ANGULAR DISTRIBUTION OF AUGER ELECTRONS FROM ALIGNED VACANCIES

Premises and conventions

(i) Two-step model. Step 1 ionises a free atom and leaves a vacancy level of sharp angular momentum J and sharp parity. Step 2 is its Auger decay to a level Jf of the doubly charged ion, also of sharp parity. The density matrix ρ made in step 1 is, unchanged, the initial state of step 2. External fields, nuclear spin and the interaction between the two outgoing electrons are left out.

(ii) Step 1 is symmetric under rotations about the z axis.

(iii) The photoelectron, the spin of the Auger electron and the projection of Jf are not observed.

(iv) The decay interaction is invariant under rotations and inversion. Outgoing electrons are described by two-component spinors.

Angular momenta are in units of ħ. Clebsch–Gordan coefficients ⟨j₁ m₁ j₂ m₂|j m⟩ and spherical harmonics have Condon–Shortley phases. The Auger electron leaves along the unit vector n, with polar angle θ and azimuth φ. W is the rate of one line per vacancy and unit solid angle, W₀ its integral over all directions, and P_K a Legendre polynomial.

Problem 1. Multipoles of the vacancy

Expand the sublevel populations of the vacancy in the functions

t_K(M) = √(2·K + 1) ⟨J M K 0|J M⟩.   (1)

Find the allowed ranks K, and tabulate the even ranks for J = 3/2 and 5/2.

Solution. By (ii), ρ commutes with J_z. It is therefore diagonal in M, with populations p_M and Σ_M p_M = 1. The triangle rule in (1) allows K = 0, 1, …, 2J. A symmetry of the coefficients gives

t_K(M) = √(2J+1) (−1)^(J−M) ⟨J M J −M|K 0⟩,

and their orthogonality then gives

Σ_M t_K(M) t_K′(M) = (2J+1) δ_KK′.   (2)

The 2J+1 functions t_K thus form a basis for functions of M:

A_K0 = Σ_M p_M t_K(M),   p_M = Σ_K A_K0 t_K(M)/(2J+1).   (3)

The A_K0 are the normalised state multipoles. Since t₀ = 1, A₀₀ = 1. By the Wigner–Eckart theorem, T_K0 = Σ_M t_K(M) |M⟩⟨M| is the Q = 0 component of an irreducible tensor operator T_KQ, and A_K0 = Tr(ρ T_K0).

Reversing all projections in (1) gives

t_K(−M) = (−1)^K t_K(M).   (4)

Odd ranks measure p_M − p_−M and are called orientation. Even ranks K ≥ 2 measure the dependence of p_M + p_−M on |M| and are called alignment. For rank 2,

t₂(M) = √5 [3M² − J(J+1)]/√[(2J−1)J(J+1)(2J+3)].   (5)

The values, in the order |M| = 1/2, 3/2, 5/2, are

J = 3/2:   t₂ = (−1, 1),
J = 5/2:   t₂ = (−4, −1, 5)/√14,   t₄ = (2, −3, 1) √(3/14).   (6)

Problem 2. Alignment by dipole photoionisation

An atom with angular momentum J₀ = 0 absorbs one photon in the electric dipole approximation. Show that A_K0 = 0 for K > 2. Compare linear, circular and unpolarised light. Find the range of A₂₀ for J = 5/2.

Solution. Let q = 0 denote light polarised linearly along z, and q = ±1 circular light travelling along z. The dipole operator is a vector, so ion and photoelectron together have angular momentum 1 and projection q.

T_KQ acts on the ion, but it is also a tensor of rank K under rotations of the whole system. The Wigner–Eckart theorem for that system gives

A_K0 = C_K ⟨1 q K 0|1 q⟩,   (7)

with C_K independent of q. The triangle (1, K, 1) requires K ≤ 2, whatever the value of J.

For K = 2 the coefficient in (7) is (3q² − 2)/√10. Unpolarised light travelling along z is an equal mixture of q = +1 and q = −1. Hence

A₂₀(unpolarised) = A₂₀(circular) = −½ A₂₀(linear),   (8)

where z is the beam axis in the first two cases and the electric field axis in the third.

The photoelectron has j = J−1, J or J+1, with j ≥ 1/2. For each j, parity selects one of l = j ± 1/2. Different partial waves are orthogonal, so the trace over the photoelectron removes their cross terms. With channel weights w_j ≥ 0 and Σ_j w_j = 1, linear polarisation gives

p_M = Σ_j w_j ⟨J M j −M|1 0⟩².

For the three values of j the squared coefficient is proportional to J² − M², M² and (J+1)² − M². Take J = 5/2, list p_M in the order |M| = 1/2, 3/2, 5/2, and use (3) and (6):

j = 3/2:   p = (3, 2, 0)/10,    A₂₀ = −14/(5√14),
j = 5/2:   p = (1, 9, 25)/70,   A₂₀ = 16/(5√14),
j = 7/2:   p = (6, 5, 3)/28,    A₂₀ = −1/√14.

Each row is orthogonal to t₄, in agreement with (7). A₂₀ is the weighted mean of the three values, so it lies between −14/(5√14) and 16/(5√14).

Problem 3. The decay seen along the emission direction

Write W(n) = Tr[ρ Γ(n)]. Find the form that (iii) and (iv) impose on the operator Γ(n).

Solution. Quantise all angular momenta along n. Let μ be the projection of the vacancy, M_f that of the final ion, and λ = ±1/2 that of the electron spin. An electron moving along n has no orbital angular momentum about n. Invariance under rotations about n therefore gives

μ = M_f + λ.   (9)

By (iii), the rates for different pairs (M_f, λ) add. Each pair is reached from a single μ, so Γ(n) is diagonal in the states |μ; n⟩. Write it as

Γ(n) = (W₀/4π) (2J+1) Σ_μ g_μ |μ; n⟩⟨μ; n|.   (10)

The weights g_μ are proportional to rates, so g_μ ≥ 0. By rotational invariance they do not depend on n.

The integral of |μ; n⟩⟨μ; n| over all directions commutes with every rotation and has trace 4π. By Schur's lemma it is 4π/(2J+1) times the unit operator. The total rate is then W₀ Σ_μ g_μ for every ρ, which fixes Σ_μ g_μ = 1.

A reflection in a plane containing n is the product of inversion and a rotation. It keeps n and reverses μ, M_f and λ. Both ionic levels have sharp parity, so the summed rates are unchanged:

g_−μ = g_μ.   (11)

For half-integer J define G(μ) = g_μ + g_−μ with μ = 1/2, …, J. These numbers are non-negative and add up to 1.

Problem 4. The Legendre series

Derive W(θ), and specialise it to dipole photoionisation.

Solution. Expand g_μ as p_M was expanded in (3):

α_K = Σ_μ g_μ t_K(μ),   (2J+1) g_μ = Σ_K α_K t_K(μ).   (12)

Then (10) becomes

Γ(n) = (W₀/4π) Σ_K α_K T_K0(n),

where T_K0(n) = Σ_μ t_K(μ) |μ; n⟩⟨μ; n| is T_K0 rotated from z to n. An irreducible tensor rotates with the Wigner matrix:

T_K0(n) = Σ_Q T_KQ D^K_Q0(φ, θ, 0).

T_KQ shifts M by Q and ρ is diagonal, so Tr(ρ T_KQ) = 0 for Q ≠ 0. With D^K_00 = P_K(cos θ),

Tr[ρ T_K0(n)] = A_K0 P_K(cos θ).

The normalisation of g_μ gives α₀ = 1. Equations (4) and (11) give α_K = 0 for odd K. Under premises (i) to (iv), therefore,

W(θ) = (W₀/4π) [1 + Σ_K α_K A_K0 P_K(cos θ)],   K = 2, 4, … ≤ 2J.   (13)

Each term is the product of a factor A_K0 from step 1 and a factor α_K from step 2. All lines from one vacancy level share the same A_K0. Orientation drops out, and W(π − θ) = W(θ).

After dipole photoionisation of an atom with J₀ = 0, (7) removes the ranks K > 2:

W(θ) = (W₀/4π) [1 + β P₂(cos θ)],   β = α₂ A₂₀.   (14)

Since P₂ is 1 at θ = 0 and −1/2 at θ = π/2, the ratio r = W(0)/W(π/2) obeys

r = (1 + β)/(1 − β/2),   β = 2(r − 1)/(r + 2).   (15)

At cos²θ = 1/3, that is θ = 54.7°, P₂ vanishes and (14) gives W₀/4π for every β.

Problem 5. Cases fixed by symmetry

Find the distribution for J = 1/2. Find α_K for a decay to Jf = 0, and evaluate it for J = 3/2 and 5/2.

Solution. For J = 1/2 no even K satisfies 2 ≤ K ≤ 2J. The sum in (13) is empty and the emission is isotropic, even from an oriented vacancy.

For Jf = 0 the electron carries j = J, and parity fixes l. There is a single channel. With M_f = 0, (9) requires μ = ±1/2, so G(1/2) = 1. By (12), for even K,

α_K = t_K(1/2),   α₂ = −¼ √[5(2J−1)(2J+3)/(J(J+1))].   (16)

The second form follows from (5), because 3/4 − J(J+1) = −(2J−1)(2J+3)/4. The decay amplitude sets W₀ and does not enter α_K. From (6):

J = 3/2 → Jf = 0:   α₂ = −1,
J = 5/2 → Jf = 0:   α₂ = −4/√14,   α₄ = √(6/7).   (17)

As a check, take J = 3/2 with the sublevel M = 3/2 fully populated, so that A₂₀ = 1. Then (13) gives

W = (W₀/4π)(1 − P₂) = (3W₀/8π) sin²θ.

This equals W₀ |Y₁₁|², the angular density of a p₃/₂ wave with projection 3/2.

For any Jf, α₂ is a mean of the values t₂(μ) with weights G(μ). Hence −1 ≤ α₂ ≤ 1 for J = 3/2, and −4/√14 ≤ α₂ ≤ 5/√14 for J = 5/2. A line with Jf = 0 lies at the lower bound.

Problem 6. Several partial waves

Express α_K through the partial-wave amplitudes of the Auger electron. Evaluate α₂ for J = 5/2 → Jf = 1 with a pure j = 3/2 wave.

Solution. From the sublevel M, the spin and angular part of the outgoing wave is

Σ_j c_j Σ_m ⟨Jf M−m j m|J M⟩ |Jf, M−m⟩ Ω_ljm(n),

Ω_ljm = Σ_σ ⟨l m−σ ½ σ|j m⟩ Y_l,m−σ χ_σ.

Here χ_σ is a spin state, and parity fixes l for each j. The amplitudes c_j include all phase factors of the outgoing radial waves, and Σ_j |c_j|² = 1. The squared norm of this wave is W(n)/W₀.

To find g_μ, put n along z and M = μ. On the axis Y_lm = δ_m0 √[(2l+1)/4π]. The spin-up part of Ω_ljm is then nonzero for m = 1/2, where it equals η_j √[(2j+1)/8π], with η_j = ±1 for j = l ± 1/2. The amplitude for λ = +1/2 is thus √[(2J+1)/8π] h_μ, where

h_μ = Σ_j η_j c_j √[(2j+1)/(2J+1)] ⟨Jf μ−½ j ½|J μ⟩.   (18)

By the reflection of Problem 3, the amplitude for λ = −1/2 has the modulus of the amplitude for λ = +1/2 at −μ. Comparison with (10) gives

G(μ) = |h_μ|² + |h_−μ|²,   α_K = Σ_μ t_K(μ) |h_μ|²   (K even).   (19)

With one partial wave, |c_j| = 1 and α_K is a pure coupling coefficient. With several, α_K depends on their weights and, through Re(c_j c_j′*), on their relative phases.

For J = 5/2, Jf = 1 and j = 3/2, (18) gives |h_μ|² = 2/5, 2/5, 1/5 at μ = 3/2, 1/2, −1/2. So G = (3/5, 2/5, 0) and α₂ = −14/(5√14).

Problem 7. Alignment of the Ba 4d₅/₂ vacancy

Model the free Ba atom by closed subshells ending in 4d¹⁰ 5s² 5p⁶ 6s², so that J₀ = 0. Light polarised along z ejects one 4d₅/₂ electron, and the other electrons stay frozen. Assume real radial dipole integrals R_p and R_f for the p and f continua, independent of the photoelectron's j. Find A₂₀.

Solution. The 4d₅/₂ orbital has L = 2 and J = 5/2. With projection M, it contains the spin projection σ = ±1/2 and the orbital projection m = M − σ with probability

⟨L m ½ σ|J M⟩² = 1/2 + 2σM/5.   (20)

The mean of m² in this orbital is therefore

u(M) = 3M²/5 + 1/4.

The dipole operator conserves m and σ. The squared matrix elements of cos θ are (4 − m²)/15 for d → p and (9 − m²)/35 for d → f. The final states with different l, m or σ are orthogonal, so the removal rate is proportional to

R_p² (4 − u)/15 + R_f² (9 − u)/35.

Removing projection −M leaves a vacancy with projection M. The rate is even in M, so it is also proportional to p_M.

The sum of u over the six sublevels is 12. The p and f waves thus contribute 4R_p²/5 and 6R_f²/5 in total. With x the share of the p wave,

x = 2R_p²/(2R_p² + 3R_f²),   p_M = x(4 − u)/12 + (1 − x)(9 − u)/42.

From (6), Σ_M t₂ = 0 and Σ_M u t₂ = 12√14/5. Equation (3) then gives

A₂₀ = −(4 + 10x)/(5√14).   (21)

In this model A₂₀ is negative for every x. It runs from -0.214 for a pure f wave to -0.748 for a pure p wave. The second value is that of the j = 3/2 row in Problem 2.

Problem 8. Decay parameters of the Ba N₅OO lines

N₅ denotes the 4d₅/₂ vacancy, O₁ a 5s vacancy and O₂,₃ a 5p vacancy. The 6s pair is a spectator, and the lines considered are taken to be energetically open. Find α₂ for the lines with Jf = 0. Then treat the whole N₅O₂,₃O₂,₃ group, with final levels 5p⁴ ¹S₀, ³P₀, ³P₁, ³P₂ and ¹D₂. For this group assume pure LS coupling, a Coulomb decay interaction, no spin–orbit coupling in the continuum, and amplitudes that are the same for all levels of one term.

Solution. The levels with Jf = 0 are ¹S₀ in N₅O₁O₁, ³P₀ in N₅O₁O₂,₃, and ¹S₀ and ³P₀ in N₅O₂,₃O₂,₃. By (17) each has α₂ = −4/√14, without any assumption on the coupling scheme.

The vacancy is ²D₅/₂, and the Coulomb interaction conserves L = 2 and S = 1/2. Both 4d⁹ and 5p⁴ have even parity, so l is even. Let Lf and Sf label the final term. The triangle (Lf, l, 2) allows l = 2 for ¹S and ³P, and l = 0, 2, 4 for ¹D.

The outgoing wave of one term is

Σ_l b_l |(Lf l)L, (Sf ½)½; J μ⟩,   Σ_l |b_l|² = 1,

with the radial phases included in b_l. On the axis the electron has orbital projection 0, so the ion carries the whole orbital projection m. Let ν = μ − ½ − m be the spin projection of the ion. Uncouple the wave, take λ = +1/2 and project on the level Jf. With h_μ normalised as in Problem 6,

h_μ = Σ_l b_l √[(2l+1)/3] Σ_m ⟨Lf m l 0|L m⟩ ⟨Sf ν ½ ½|½ ν+½⟩
      × ⟨L m ½ ν+½|J μ⟩ ⟨Lf m Sf ν|Jf μ−½⟩.   (22)

Now Σ_μ |h_μ|² is the share of the level Jf in the rate of its term. The |h_μ|² are divided by this share before they enter (19).

The ³P term. The first coefficient in (22) vanishes for m = 0 and has square 1/2 for m = ±1. The second has square 1/3 for ν = 0 and 2/3 for ν = −1, and vanishes for ν = 1. Each μ thus receives at most one term. The third coefficient follows from (20). For Jf = 0, 1, 2 the square of the fourth is (0, 1/2, 1/2) at (m, ν) = (±1, 0), (1/3, 1/2, 1/6) at (1, −1), and (0, 0, 1) at (−1, −1). The values of |h_μ|², multiplied by 54, are:

μ       (m, ν)      ³P₀   ³P₁   ³P₂
3/2     (1, 0)      0     6     6
1/2     (1, −1)     4     6     2
−1/2    (−1, 0)     0     3     3
−3/2    (−1, −1)    0     0     24

The column sums give the rate ratios 4 : 15 : 35. Normalising each column and using (19):

³P₀:   G = (1, 0, 0),       α₂ = −4/√14,
³P₁:   G = (3/5, 2/5, 0),   α₂ = −14/(5√14),
³P₂:   G = (1/7, 6/7, 0),   α₂ = −10/(7√14).   (23)

The ¹D term. Here Lf = L = 2 and ν = 0, and (22) with (20) gives

|h_μ|² = (5/6 + μ/3) |F_m|²,   m = μ − ½,

F_m = Σ_l b_l √[(2l+1)/5] ⟨L m l 0|L m⟩.

Since l is even, F_−m = F_m. Writing b_s, b_d, b_g for l = 0, 2, 4,

F₀ = b_s/√5 − 2b_d/√14 + 6b_g/√70,
F₁ = b_s/√5 − b_d/√14 − 4b_g/√70,
F₂ = b_s/√5 + 2b_d/√14 + b_g/√70.

By (19), G(1/2) = |F₀|² + 2|F₁|²/3, G(3/2) = (4|F₁|² + |F₂|²)/3 and G(5/2) = 5|F₂|²/3. With (6),

α₂ = (4/√14) (2|F₂|² − |F₁|² − |F₀|²)
   = (4/√14) [3|b_d|²/14 − 5|b_g|²/7 + (14/√70) Re(b_s b_d*) + (12/(7√5)) Re(b_d b_g*)].   (24)

Within the LS model, coupling coefficients fix α₂ for the ¹S and ³P lines, while the ¹D₂ line depends on the decay amplitudes.

Problem 9. Angular distributions of the Ba lines

The light is polarised linearly along z.

(a) Find β for the Jf = 0, ³P₁ and ³P₂ lines as a function of x.

(b) Evaluate the N₅O₂,₃O₂,₃ group with the assumed model parameters R_p/R_f = 0.5, b_g = 0 and |b_s|² = 0.2. For the phase δ = arg(b_s/b_d) take the two assumed values 0 and π.

(c) Made-up readings give r = 1.6 for a line with Jf = 0 and r = 0.8 for a second N₅OO line. Find A₂₀, α₂ of the second line, and |R_p/R_f|.

Solution. (a) J = 5/2 allows K = 2 and 4 in (13), and α₄ is nonzero for Jf = 0. But A₄₀ = 0 by (7), so (14) applies. Equations (21) and (23) give

β(Jf = 0) = (8 + 20x)/35,   (25)

β(³P₁) = (7/10) β(Jf = 0),   β(³P₂) = (5/14) β(Jf = 0).

For Jf = 0, β lies between 8/35 and 4/5. All these β are positive, so in the model these lines are strongest along the electric field. Their ratios do not depend on x.

(b) The p-wave share is x = 0.143, and (21) gives A₂₀ = -0.290. In (24), Re(b_s b_d*) = |b_s| |b_d| cos δ. Equations (14), (15), (23) and (24) give the model values:

Line            α₂        β         W(0)/W(π/2)
¹S₀, ³P₀        -1.069    0.310     1.55
³P₁             -0.748    0.217     1.37
³P₂             -0.382    0.111     1.18
¹D₂, δ = 0      0.899     -0.261    0.65
¹D₂, δ = π      -0.532    0.154     1.25

At fixed partial-wave weights, the change of phase reverses the sign of the ¹D₂ anisotropy. For unpolarised light, with θ measured from the beam, (8) multiplies every β by −1/2. The Jf = 0 lines then have β = -0.155.

The emission angle θ runs in the figure from the electric field axis to the plane perpendicular to it, and the curves show (14) for the Jf = 0, ³P₁ and ¹D₂ lines with linearly polarised light, R_p/R_f = 0.5, b_g = 0 and |b_s|² = 0.2. The ¹D₂ line is weakest along the field for δ = 0, but strongest there for δ = π, like the other lines. All curves cross at θ = 54.7°, where W has the isotropic value W₀/4π.

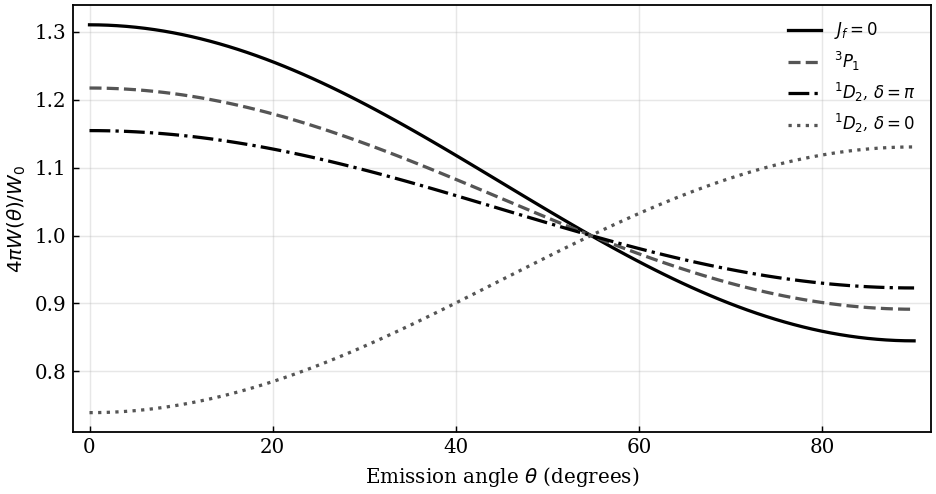

(c) By (15), the Jf = 0 line has β = 0.333. Its α₂ is fixed by (17), so

A₂₀ = −√14 β/4 = -0.312.

The second line has β = -0.143 and shares this alignment. Hence its decay parameter is α₂ = β/A₂₀ = 0.458, inside the bounds of Problem 5. These two results use premises (i) to (iv) and dipole absorption by an atom with J₀ = 0; they need neither LS coupling nor radial integrals.

Adding the one-electron model of Problem 7, (25) turns the reading on the Jf = 0 line into

x = (35β − 8)/20 = 0.183,   |R_p/R_f| = √[3x/(2(1 − x))] = 0.580.